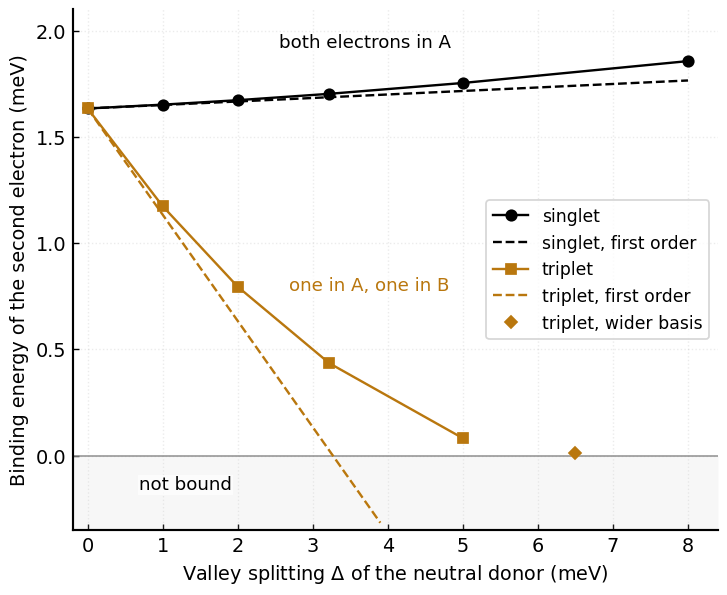

Hi Nilufar,

Yes, keep the triplet in your model. With your $m^*=0.15$, $\varepsilon=11.7$ and valley splitting $\Delta=2$ meV, the donor still holds two electrons with parallel spins.

The plot is for $m^*=0.30$ and the same $\varepsilon$, but you can reuse it. In this two-valley model with an isotropic mass, all energies scale as $m^*/\varepsilon^2$. Yours are half as large, so both axes shrink by two, and your 2 meV corresponds to 4 meV on the plot. Go up from there to the solid orange line, read the height and halve it. That is your triplet binding energy.

Use the solid line, because the dashed one is already in the grey region by then and would have told you to drop the state. Its slope of $-\tfrac12$ comes from the neutral donor. That donor's single electron sits in the lower valley combination A, which falls by $\Delta/2$. The triplet has one electron in A and one in B, so its two shifts cancel. The pair stays put while the level it must beat sinks.

At larger $\Delta$ the pair adjusts: the A electron moves closer to the core and the B electron farther out. This lowers the pair's energy, and the solid line bends away from the dashed one.

If you try other donors in this host, halve the $\Delta$ of the orange diamond and treat that as your practical ceiling. The triplet is only just bound there, and the same wider basis finds no binding at 8 meV on the plot's scale.

For another host, multiply your $\Delta$ by

$$s=\frac{0.30}{m^*}\left(\frac{\varepsilon}{11.7}\right)^2,$$

read the binding energy, and divide it by $s$. The model leaves out any core attraction that is equal in both valleys. For a donor like phosphorus, this would bind both spin states more strongly.

Best,
Tomasz